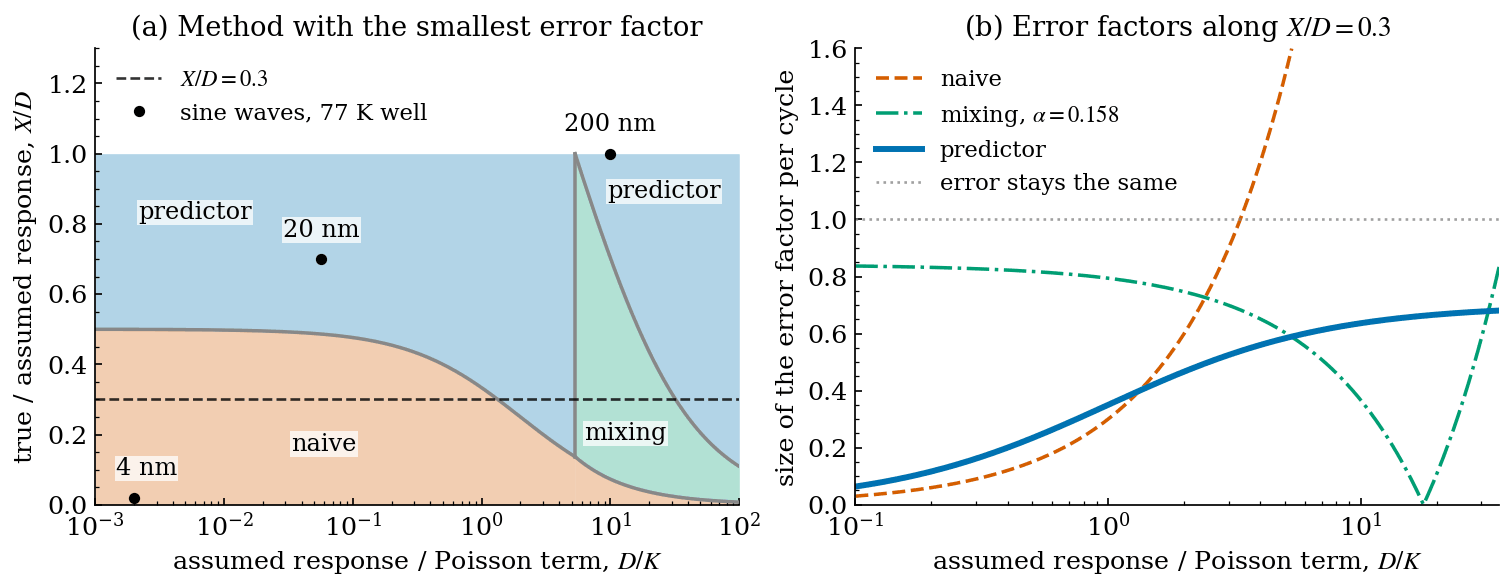

**Claim.** In a Schrödinger–Poisson calculation, a cycle that anticipates how the electrons respond to the new potential shrinks every error component faster than one that ignores the response or damps all components equally.

**What limits it.** The orange and green regions of panel (a). The map treats an error component as a single mode with three numbers: $K$ from the Poisson operator, $X$ for the true density response, and $D$ for the local response that the predictor assumes. Near the solution, all three methods then take a fraction $\alpha$ of the naive update and multiply the error by

$$1-\alpha\,(1+X/K).$$

The naive cycle has $\alpha=1$, mixing has $\alpha=0.158$ for every mode, and the predictor has $\alpha=1/(1+D/K)$. The ideal fraction is $1/(1+X/K)$.

**Naive against predictor.** At the far left of (a), $K$ dominates, and the remaining error is nearly the difference between assumed and true response, divided by $K$. The naive cycle assumes zero and the predictor assumes $D$, so the closer guess wins. This sets the height at which the grey border starts. Towards the right the border falls, because the naive step overshoots ever more strongly while the predictor shortens its own. Follow the dashed line to this border: at the same $D/K$, the orange and blue curves cross in (b).

**Mixing against predictor.** The vertical border marks where the predictor's fraction equals 0.158. There the two methods take the same step, whatever $X$ is. To its left, the predictor's fraction is larger than 0.158 but, for $X\le D$, still no larger than the ideal one, so mixing cannot beat it. To its right, the predictor can be too cautious. In (b), the green curve touches zero near $D/K=18$. With $X/D=0.3$ this means $X/K\approx5.4$ and an ideal fraction of $1/6.4\approx0.16$, the one that mixing uses. Further right, mixing overshoots, and the blue curve eventually becomes the lower one again.

**What survives of the claim.** A calculation has to reduce all its error components, so the size of each win matters. The black points are sine waves in a model doped quantum well at 77 K, placed by ratios of quadratic forms; they are not themselves eigenmodes of the iteration. For the 4 nm wave the naive cycle wins, with a factor of $0.02\times0.002=4\times10^{-5}$ against about 0.002 for the predictor. Either is negligible after one cycle. For the 200 nm wave the naive factor has a size of about 10, and the error grows.

The predictor is therefore the choice for this well, though not because it wins on every component: where it loses to the naive cycle at short wavelength, it loses almost nothing. The naive cycle would suit a problem whose modes all lie deep in the left part of the orange region. Fixed mixing leaves 84% of any short-wave error per cycle. It would suit a problem with a mode low in the green wedge, say at $D/K=50$ and $X/D=0.05$, where the predictor leaves 93%, if no mode has $X/K$ above 10.6.